\section*{Multipole radiation rates and the M2 line of a heliumlike ion}

\textbf{Question (25 marks).} Derive, by two methods, the spontaneous one-photon rate for electric and magnetic multipoles of order $k\ge 1$ in the long-wavelength limit. State what each method assumes. Apply the result to $1s2p\,{}^3P_2\to 1s^2\,{}^1S_0$ in a model of Fe$^{24+}$.

\subsection*{Conventions and answer (4 marks)}

Gaussian atomic units are used: $\hbar=m_e=e=1$, $c=1/\alpha$, electron charge $-1$, spin factor $g_s=2$. The photon has frequency $\omega=E_u-E_l$ and wave number $q=\omega/c=\alpha\omega$. The functions $C_{km}=\sqrt{4\pi/(2k+1)}\,Y_{km}$ are normalised spherical harmonics, $f_{km}=r^kC_{km}$, $\mathbf L=-i\mathbf r\times\nabla$, and $D_k=(2k+1)!!$.

Let $\rho(\mathbf r)$ and $\mathbf j(\mathbf r)$ be the matrix elements $\langle l|\cdots|u\rangle$ of the charge and current densities, with $\mathbf j$ including the spin current $c\nabla\times\mathbf m$. They vary as $e^{-i\omega t}$, so continuity reads $\nabla\cdot\mathbf j=i\omega\rho$. Define
\begin{equation}
Q_{km}=\int\rho f_{km}^*\,d^3r,\qquad
M_{km}=\frac{1}{c(k+1)}\int(\mathbf r\times\mathbf j)\cdot\nabla f_{km}^*\,d^3r .
\label{moments}
\end{equation}
Since $\nabla\times(\nabla f_{km}^*\times\mathbf r)=(k+1)\nabla f_{km}^*$, the spin part of $M_{km}$ is $\int\mathbf m\cdot\nabla f_{km}^*\,d^3r$. The corresponding operators are
\begin{equation}
\hat Q_{km}=-\sum_i f_{km}^*(\mathbf r_i),\qquad
\hat M_{km}=-\alpha\sum_i\nabla f_{km}^*(\mathbf r_i)\cdot\left[\frac{\mathbf l_i}{k+1}+\mathbf s_i\right].
\label{ops}
\end{equation}
With $S_k=\sum_{M_uM_lm}|Q_{km}|^2$ for E$k$, the same sum of $|M_{km}|^2$ for M$k$, and $g_u=2J_u+1$, the result to be proved is
\begin{equation}
A_k=\frac{2(2k+1)(k+1)}{k\,[(2k+1)!!]^2}\,(\alpha\omega)^{2k+1}\,\frac{S_k}{g_u}.
\label{result}
\end{equation}
The numerical factor is $4/3$ for $k=1$ and $1/15$ for $k=2$.

\subsection*{First method: golden rule with spherical photons (6 marks)}

Quantise the field in a conducting sphere of large radius $\mathcal R$. A transverse mode $\mathbf u$ with $\int|\mathbf u|^2d^3r=1$ enters the vector potential with amplitude $\sqrt{2\pi c^2/\omega}$. The coupling $-\frac1c\int\mathbf j\cdot\mathbf A\,d^3r$ gives the emission matrix element $-\sqrt{2\pi/\omega}\int\mathbf u^*\cdot\mathbf j\,d^3r$. For given $k$, $m$ and type, the wave numbers are spaced by $\pi/\mathcal R$, so the density of modes in $\omega$ is $\mathcal R/(\pi c)$. The golden rule gives
\begin{equation}
\Gamma=\frac{4\pi\mathcal R}{\omega c}\left|\int\mathbf u^*\cdot\mathbf j\,d^3r\right|^2 .
\label{golden}
\end{equation}
The magnetic modes are $\mathbf a=N j_k(qr)\,\mathbf LC_{km}$ and the electric modes are $q^{-1}\nabla\times\mathbf a$. From $\int_0^{\mathcal R}j_k^2r^2dr\to\mathcal R/(2q^2)$ and $\int|\mathbf LC_{km}|^2d\Omega=4\pi k(k+1)/(2k+1)$,
\begin{equation}
N^2=\frac{2q^2}{\mathcal R}\,\frac{2k+1}{4\pi k(k+1)},\qquad
\frac{4\pi\mathcal R}{\omega c}N^2=\frac{2(2k+1)\,q}{k(k+1)\,c^2}.
\label{norm}
\end{equation}
The electric modes have the same norm, because $\nabla\times\nabla\times\mathbf a=q^2\mathbf a$ and the surface term vanishes at the conductor.

\emph{Magnetic case.} For small $qr$, $j_k(qr)\to(qr)^k/D_k$. Since $(\mathbf r\times\nabla f^*)\cdot\mathbf j=-(\mathbf r\times\mathbf j)\cdot\nabla f^*$,
\begin{equation}
\left|\int r^k(\mathbf LC_{km})^*\cdot\mathbf j\,d^3r\right|=c(k+1)|M_{km}| .
\label{magint}
\end{equation}
Equations \eqref{golden}--\eqref{magint} give
\begin{equation}
\Gamma_{Mk}=\frac{2(2k+1)q}{k(k+1)c^2}\,\frac{q^{2k}}{D_k^2}\,c^2(k+1)^2|M_{km}|^2
=\frac{2(2k+1)(k+1)}{kD_k^2}\,q^{2k+1}|M_{km}|^2 .
\end{equation}

\emph{Electric case.} For any smooth $g$,
\begin{equation}
\nabla\times(\mathbf r\times\nabla g)=\mathbf r\nabla^2g-\nabla(g+\mathbf r\cdot\nabla g).
\end{equation}
With $g=j_k(qr)C_{km}$ the first term is $-q^2\mathbf r g$, which is two powers of $q$ above the leading part of the second. Hence $\nabla\times\mathbf a\to iN(k+1)q^k\nabla f_{km}/D_k$. Integration by parts gives $\int\nabla f_{km}^*\cdot\mathbf j\,d^3r=-i\omega Q_{km}$, so that
\begin{equation}
\Gamma_{Ek}=\frac{2(2k+1)q}{k(k+1)c^2}\,\frac{(k+1)^2q^{2k-2}}{D_k^2}\,\omega^2|Q_{km}|^2
=\frac{2(2k+1)(k+1)}{kD_k^2}\,q^{2k+1}|Q_{km}|^2 .
\end{equation}
Different modes are different final states, so their rates add. The sum over $m$ and $M_l$ and the average over $M_u$ give \eqref{result}.

\subsection*{Second method: work against the retarded field (6 marks)}

Take the classical source $\rho e^{-i\omega t}+\mathrm{c.c.}$, $\mathbf je^{-i\omega t}+\mathrm{c.c.}$ and set its mean radiated power $P$ equal to $\omega\Gamma$. Let $s=|\mathbf r-\mathbf r'|$. In Lorenz gauge the potentials have amplitudes $\phi=\int\rho'e^{iqs}/s\,d^3r'$ and $\mathbf A=\frac1c\int\mathbf j'e^{iqs}/s\,d^3r'$, and $\mathbf E=-\nabla\phi+i\omega\mathbf A/c$. The source does work at the mean rate $P=-2\,\mathrm{Re}\int\mathbf j^*\cdot\mathbf E\,d^3r$. With $\nabla\cdot\mathbf j^*=-i\omega\rho^*$ the cosine parts drop out, and
\begin{equation}
\Gamma=2\iint\left[\frac{\mathbf j^*\cdot\mathbf j'}{c^2}-\rho^*\rho'\right]\frac{\sin qs}{s}\,d^3r\,d^3r' .
\label{work}
\end{equation}
The addition theorem is
\begin{equation}
\frac{\sin qs}{s}=q\sum_{l}(2l+1)\,j_l(qr)\,j_l(qr')\sum_mC_{lm}(\hat{\mathbf r})C_{lm}^*(\hat{\mathbf r}') .
\label{addition}
\end{equation}
For the current term, couple $C_l$ with the spherical unit vectors $\mathbf e_\nu$ to total rank $k$:
\begin{equation}
\mathbf T^l_{km}=\sum_\nu\langle l\,m{-}\nu,1\nu|km\rangle\,C_{l,m-\nu}\,\mathbf e_\nu .
\end{equation}
Orthogonality of the coupling coefficients turns \eqref{work} into
\begin{equation}
\Gamma=2q\left\{\sum_{lkm}\frac{2l+1}{c^2}\left|\int j_l\mathbf T^{l*}_{km}\cdot\mathbf j\,d^3r\right|^2-\sum_{km}(2k+1)\left|\int j_kC^*_{km}\rho\,d^3r\right|^2\right\}.
\label{split}
\end{equation}

Two constants are needed. Both follow from $\sum_m|\mathbf T^l_{km}|^2=(2k+1)/(2l+1)$.

(i) $\nabla f_{km}$ has harmonic components of degree $k-1$ and total rank $k$, so it is proportional to $r^{k-1}\mathbf T^{k-1}_{km}$. From $\sum_m|f_{km}|^2=r^{2k}$,
\begin{equation}
\sum_m|\nabla f_{km}|^2=\tfrac12\nabla^2r^{2k}=k(2k+1)r^{2k-2},
\end{equation}
so the squared modulus of the factor is $k(2k-1)$.

(ii) $\mathbf LC_{km}$ is proportional to $\mathbf T^k_{km}$. Since $\sum_m|\mathbf LC_{km}|^2=k(k+1)$, the squared modulus of the factor is $k(k+1)$.

\emph{Electric case.} The term $l=k+1$ is of higher order in $q$ than $l=k-1$. By (i) and $\int\nabla f^*_{km}\cdot\mathbf j\,d^3r=-i\omega Q_{km}$, the leading current term in the braces of \eqref{split} is
\begin{equation}
\frac{2k-1}{c^2}\,\frac{q^{2k-2}}{[(2k-1)!!]^2}\,\frac{\omega^2|Q_{km}|^2}{k(2k-1)}
=\frac{(2k+1)^2}{k}\,\frac{q^{2k}}{D_k^2}|Q_{km}|^2 .
\end{equation}
The charge term subtracts $(2k+1)q^{2k}|Q_{km}|^2/D_k^2$. Therefore
\begin{equation}
\Gamma_{Ek}=\frac{2q^{2k+1}}{D_k^2}\left[\frac{(2k+1)^2}{k}-(2k+1)\right]|Q_{km}|^2
=\frac{2(2k+1)(k+1)}{kD_k^2}\,q^{2k+1}|Q_{km}|^2 .
\end{equation}

\emph{Magnetic case.} Here $l=k$. By (ii) and the vector identity that led to \eqref{magint}, $|\int r^k\mathbf T^{k*}_{km}\cdot\mathbf j\,d^3r|^2=c^2(k+1)|M_{km}|^2/k$. Inserting this in \eqref{split} gives the same prefactor with $|M_{km}|^2$. Summing and averaging over the magnetic sublevels again yields \eqref{result}.

\subsection*{What each method assumes (3 marks)}

\textbf{Both:} a localised source, a conserved current, and the leading power of $q$ for each multipole. The levels have sharp $J$ and parity.

\textbf{First:} a quantised free field, first-order coupling to it, and a continuum of final photon states reached as $\mathcal R\to\infty$.

\textbf{Second:} Maxwell's equations with retarded potentials, and the correspondence premise that the transition densities act as classical amplitudes with $P=\omega\Gamma$. No photon modes or density of states enter.

\subsection*{Selection rules, scaling and the M2 line (6 marks)}

Rotational invariance requires $|J_u-J_l|\le k\le J_u+J_l$. By \eqref{ops}, the operators have parity $(-1)^k$ for E$k$ and $(-1)^{k+1}$ for M$k$, which must equal the product of the level parities. For ${}^3P_2\to{}^1S_0$, $k=2$ and the parity changes, so the one-photon line is M2.

For nonrelativistic hydrogenic orbitals with $\Delta n\ne0$ and a nonzero matrix element, $\omega\propto Z^2$ and $r\propto Z^{-1}$. Then $A(\mathrm Ek)\propto Z^{2k+2}$, and $A(\mathrm Mk)\propto Z^{2k+4}$ for $k\ge2$. This gives $Z^4$, $Z^6$, $Z^8$ and $Z^8$ for E1, E2, E3 and M2.

Model Fe$^{24+}$ by two independent electrons in a Coulomb field of assumed effective charge $\zeta=$ 25.5. Then $\omega=3\zeta^2/8$. All $M_u$ decay at the same rate, so take $M_u=2$. The orbital part of $\hat M_{22}$ cannot join a triplet to a singlet, and the spin part is
\begin{equation}
\hat M_{22}\to-\alpha\sqrt{\tfrac32}\,\sum_i(x_i-iy_i)\,s_{-,i} .
\end{equation}
Between the antisymmetrised states its matrix element has modulus $\alpha\sqrt{3/2}\,|\langle1s|x-iy|2p_{+1}\rangle|$. The angular integral has modulus $\sqrt{2/3}$, so
\begin{equation}
\frac{S_2}{g_u}=\alpha^2\left(\int_0^\infty R_{1s}R_{2p}\,r^3dr\right)^2=\frac{2^{15}}{3^9}\,\frac{\alpha^2}{\zeta^2},
\qquad
A(\mathrm{M2})=\frac{\alpha^7\zeta^8}{15\cdot3^4}.
\end{equation}
Multiplication by $E_h/\hbar$ converts the rate to SI units. The model gives a photon energy of 6.64 keV and $A(\mathrm{M2})=$ 6.70 ns$^{-1}$. At the most probable $1s$ radius, $r=1/\zeta$, the expansion parameter is $qr=$ 0.0698.

The effective charge $\zeta$ is varied in the plot, which shows the model's M2 rate and, for comparison, the E1 rate that \eqref{result} gives for a single hydrogenic electron in the transition $2p\to1s$. On logarithmic axes both are straight lines, and the gap narrows with increasing charge because the M2 rate grows as $\zeta^8$ and the E1 rate only as $\zeta^4$. At the marked value $\zeta=$ 25.5 the E1 rate is still larger by a factor of 4.0 × 10⁴.

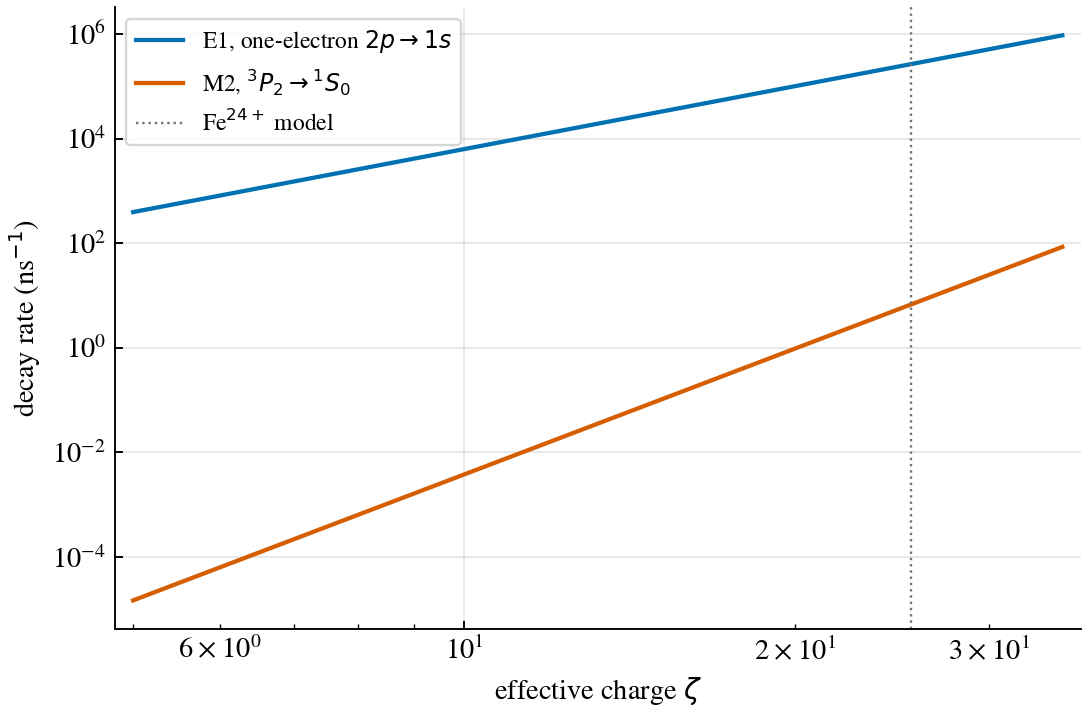

